\section{Precursor-mediated saturation curve}

During the modification step of a two-step etch cycle, gas molecules convert surface sites until the surface saturates. This page derives the modified fraction $\theta$ as a function of dose time $t$ when a molecule may wander over the surface in a weakly bound precursor state before it reacts. The system is HF on hydroxylated Al$_2$O$_3$, and the result is
\begin{equation}
\frac{s_0Ft}{N_s}=-K\ln(1-\theta)-(K-1)\theta .
\label{eq:result}
\end{equation}
Here $F$ is the number of molecules striking unit area per unit time, $N_s$ is the number of sites per unit area, $s_0$ is the sticking probability on the unmodified surface, and $K$ is a ratio of precursor probabilities derived below. Sticking means reaction with a site; a molecule held in a precursor state has not yet stuck.

\subsection{Premises}

\begin{enumerate}
\item A site is a surface hydroxyl group. One HF molecule converts one site from Al--OH to Al--F, and the water formed leaves. The conversion is irreversible, and the dose starts at $\theta=0$.
\item An arriving molecule is trapped with probability $\alpha$, whether it lands over an unmodified or a modified site. Otherwise it returns to the gas.
\item A trapped molecule is held by hydrogen bonds. Over an unmodified site it reacts with probability $p_a$, desorbs with probability $p_d$, or hops to another site with probability $1-p_a-p_d$. Over a modified site it desorbs with probability $p_d'$ or hops with probability $1-p_d'$.
\item Modified sites are randomly distributed. Each site visited, including the first, is modified with probability $\theta$, independently of the earlier part of the walk.
\item Precursor molecules do not interfere with one another, and $\theta$ does not change during a single walk.
\item $F$, the temperature and all the probabilities are constant during the dose and uniform over the surface. The number of sites is large enough for $\theta$ to be treated as a continuous mean value.
\end{enumerate}
We take $\alpha$, $p_a$ and $p_d'$ to be positive.

\subsection{From the random walk to the sticking probability}

Consider a molecule that has been trapped and is now at some site. By premises 3 and 4, the probability that its walk ends at this site, by reaction or desorption, is
\begin{equation}
e(\theta)=(1-\theta)(p_a+p_d)+\theta p_d' .
\end{equation}
The first term covers an unmodified site and the second a modified one. The molecule hops on with probability $1-e(\theta)$.

To react at the site reached after $n$ hops, the molecule must be trapped, hop $n$ times, find an unmodified site and react there. The product of these probabilities is $\alpha(1-e)^n(1-\theta)p_a$. Reactions after different numbers of hops are mutually exclusive, so their probabilities add:
\begin{equation}
s(\theta)=\alpha p_a(1-\theta)\sum_{n=0}^{\infty}(1-e)^n
=\frac{\alpha p_a(1-\theta)}{(1-\theta)(p_a+p_d)+\theta p_d'} .
\label{eq:walk}
\end{equation}
The geometric series converges because $0<e\le1$: both $p_a+p_d$ and $p_d'$ are positive and neither exceeds 1.

Divide the numerator and denominator by $p_a+p_d$, and define
\begin{equation}
s_0=\frac{\alpha p_a}{p_a+p_d},\qquad
K=\frac{p_d'}{p_a+p_d} .
\label{eq:defs}
\end{equation}
The denominator becomes $1-\theta+K\theta=1+(K-1)\theta$, which gives the Kisliuk sticking probability
\begin{equation}
s(\theta)=s_0\frac{1-\theta}{1+(K-1)\theta} .
\label{eq:kisliuk}
\end{equation}
At $\theta=0$ it equals $s_0$, as the definition requires. The parameter $K$ is the probability that a walk ends during a visit to a modified site, divided by the same probability for a visit to an unmodified site. Thus $K<1$ means that a molecule is more likely to hop on from a modified site than from an unmodified site.

\subsection{From the sticking probability to the coverage}

Per unit area and time, $F$ molecules arrive and $sF$ of them react. Each reaction converts one of the $N_s$ sites, so
\begin{equation}
N_s\frac{d\theta}{dt}=F s(\theta) .
\end{equation}
Define the dimensionless exposure
\begin{equation}
\tau=\frac{s_0Ft}{N_s} .
\end{equation}
Substituting the sticking probability and changing the variable from $t$ to $\tau$ gives
\begin{equation}
\frac{d\theta}{d\tau}=\frac{1-\theta}{1+(K-1)\theta} .
\label{eq:rate}
\end{equation}
The right-hand side is positive for $0\le\theta<1$, so the variables can be separated:
\begin{equation}
\tau=\int_0^\theta\frac{1+(K-1)y}{1-y}\,dy .
\end{equation}
Since $1+(K-1)y=K-(K-1)(1-y)$, the integrand splits into two elementary terms:
\begin{equation}
\tau=\int_0^\theta\left[\frac{K}{1-y}-(K-1)\right]dy
=-K\ln(1-\theta)-(K-1)\theta .
\label{eq:tau}
\end{equation}
This is the stated result. The logarithm diverges as $\theta\to1$, so full coverage is approached as $t\to\infty$ and is not reached at finite time.

\subsection{Coverage as an explicit function of time}

The result gives the time needed for a chosen coverage. To obtain the coverage after a chosen time, set $u=1-\theta$ and, for $K\ne1$, $q=(1-K)/K$. Equation~(\ref{eq:tau}) becomes
\begin{equation}
\tau=-K\ln u+(1-K)(1-u) .
\end{equation}
Divide by $K$ and rearrange:
\begin{equation}
\ln u+qu=q-\frac{\tau}{K} .
\end{equation}
Exponentiate and multiply by $q$:
\begin{equation}
(qu)e^{qu}=q\,e^{q-\tau/K} .
\end{equation}
The Lambert function $W$ is defined by $W(z)e^{W(z)}=z$. Therefore
\begin{equation}
\theta(\tau)=1-\frac{1}{q}W\!\left(q\,e^{q-\tau/K}\right) .
\end{equation}
The principal branch applies, since $q>-1$ and $0<u\le1$ give $qu>-1$.

\subsection{What $K$ does to the curve}

\paragraph{Langmuir case.} For $K=1$ the linear term in Eq.~(\ref{eq:tau}) vanishes, and
\begin{equation}
\theta=1-e^{-\tau} .
\end{equation}

\paragraph{Approach to a straight line.} Collect the terms containing $K$:
\begin{equation}
\tau=\theta+K h(\theta),\qquad h(\theta)=-\ln(1-\theta)-\theta .
\label{eq:delay}
\end{equation}
Because $h(0)=0$ and $h'(\theta)=\theta/(1-\theta)>0$ for $0<\theta<1$, the function $h$ is positive and increasing there. The line $\theta=\tau$ describes sticking at the constant probability $s_0$. To reach a given coverage, the surface needs an extra exposure $Kh(\theta)$ beyond this line, which is $K$ times the extra exposure in the Langmuir case.

For fixed $\tau<1$, Eq.~(\ref{eq:delay}) gives $\theta\le\tau$, and since $h$ is increasing,
\begin{equation}
0\le\tau-\theta\le K h(\tau) .
\end{equation}
The difference tends to zero as $K\to0$. For $\tau\ge1$, the coverage is at least its value at any earlier exposure $\tau_0<1$, and that value tends to $\tau_0$. Since $\tau_0$ may be chosen arbitrarily close to 1 and $\theta<1$, the limiting curve is $\theta=\min(\tau,1)$: a straight rise followed by a corner.

\paragraph{Condition for a shoulder.} Let $B=-d^2\theta/d\tau^2$ measure how quickly the slope falls. Differentiating Eq.~(\ref{eq:rate}) with the chain rule gives
\begin{equation}
B=\frac{Ku}{[K+(1-K)u]^3},\qquad u=1-\theta .
\end{equation}
Its derivative with respect to $u$ is
\begin{equation}
\frac{dB}{du}=\frac{K[K-2(1-K)u]}{[K+(1-K)u]^4} .
\end{equation}
Define a shoulder as a maximum of $B$ at a coverage between 0 and 1. For $K<1$ the derivative vanishes at $u_s=K/[2(1-K)]$. This point lies below $u=1$ when $K<2/3$, and the derivative changes there from positive to negative as $u$ increases. Hence, for $K<2/3$,
\begin{equation}
\theta_s=1-\frac{K}{2(1-K)},\qquad
B_s=\frac{4}{27K(1-K)} .
\label{eq:shoulder}
\end{equation}
For $K\ge2/3$, $B$ increases with $u$ throughout $0<u<1$, so the slope falls fastest at the start of the dose and there is no shoulder. A value of $K$ below 1 is therefore not sufficient for a shoulder. As $K\to0$, $\theta_s\to1$ and $B_s\to\infty$: the shoulder moves to full coverage and sharpens into the corner found above.

The exposure $\tau$ is varied along the horizontal axis, and the modified fraction $\theta$ is plotted for three fixed values of $K$ and for the limit $K\to0$. The smaller $K$ is, the longer the curve follows the straight rise and the more sharply it bends near full coverage. The Langmuir curve, $K=1$, flattens from the start and has no shoulder.

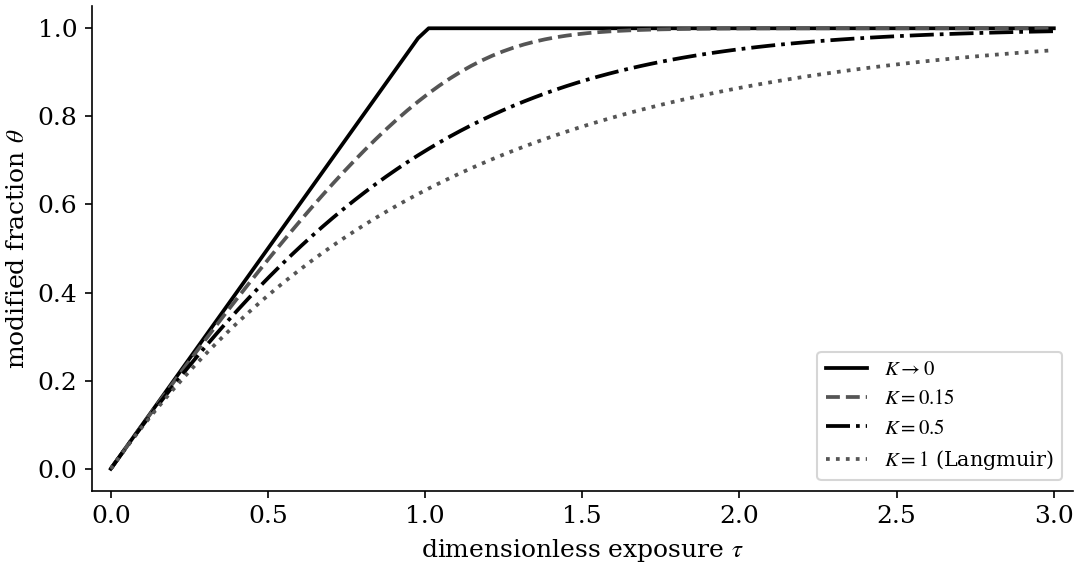

\paragraph{Final approach to saturation.} Equation~(\ref{eq:rate}) also gives
\begin{equation}
\frac{d\ln u}{d\tau}=-\frac{1}{K+(1-K)u}\longrightarrow-\frac1K
\qquad(u\to0) .
\end{equation}
The unmodified fraction thus ends in an exponential decay with time constant
\begin{equation}
t_\infty=\frac{K N_s}{s_0F}=\frac{N_s p_d'}{\alpha p_a F} .
\end{equation}
The desorption probability $p_d$ over unmodified sites cancels from this time constant.

\subsection{Link to the etched thickness}

Add one premise for the removal step: it removes the same amount of oxide for each modified site, none for an unmodified site, and the surface is fully hydroxylated again before the next dose. If $g$ is the thickness removed per cycle at $\theta=1$, a dose of duration $t$ gives a thickness $g\theta(t)$ per cycle. The etched thickness then follows the same saturation curve as the modification coverage.

\subsection{Numerical illustration: HF on hydroxylated Al$_2$O$_3$}

Take a flat basal plane of corundum with an assumed 3 reactive hydroxyl groups per surface cell. The compiled lattice constant is $a=$ 4.7589~\AA{} (Lallet 2009), and the model uses this value at the process temperature. The hexagonal surface cell has area $\sqrt3a^2/2$, so
\begin{equation}
N_s=\frac{n_{\mathrm{OH}}}{\sqrt3a^2/2},
\end{equation}
where $n_{\mathrm{OH}}$ is the number of hydroxyl groups per cell. This gives $N_s=$ 15.3~nm$^{-2}$.

The gas is an ideal gas of HF monomers of mass $m=$ 20.006~amu at temperature $T=$ 473~K and HF partial pressure $P=$ 0.02~Pa. Its number density is $P/(k_BT)$. Integrating the velocity component $v$ towards the surface over the Maxwell distribution gives
\begin{equation}
F=\frac{P}{k_BT}\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\,
e^{-mv^2/(2k_BT)}\,dv=\frac{P}{\sqrt{2\pi mk_BT}} .
\end{equation}
The flux is 542~nm$^{-2}$\,s$^{-1}$.

The precursor parameters are assumed: $\alpha=$ 0.5, $p_a=$ 0.16, $p_d=$ 0.04 and $p_d'=$ 0.03. Equation~(\ref{eq:defs}) then gives $s_0=$ 0.40 and $K=$ 0.15. The unit of time in the saturation curve is $N_s/(s_0F)=$ 70.6~ms.

This $K$ lies below $2/3$, so the curve has a shoulder. Equation~(\ref{eq:shoulder}) places it at $\theta_s=$ 0.912, and Eq.~(\ref{eq:tau}) gives the corresponding time, 80.4~ms.

For a target coverage of 0.99, the required exposure and dose time are
\begin{equation}
\tau=-K\ln(1-\theta)-(K-1)\theta,\qquad
t=\frac{N_s}{s_0F}\tau .
\end{equation}
They evaluate to $\tau=$ 1.53 and $t=$ 108~ms.

For comparison, raise $p_d'$ to $p_a+p_d=$ 0.20 and leave all other parameters unchanged. Then $K=1$ and $s_0$ is unchanged. This Langmuir surface needs 325~ms to reach the same coverage. If its dose is stopped after 108~ms, its coverage is 0.784. With the removal premise above, these coverages are also the fractions of the saturated thickness removed per cycle. The times and coverages belong to the model with its assumed site count and precursor probabilities.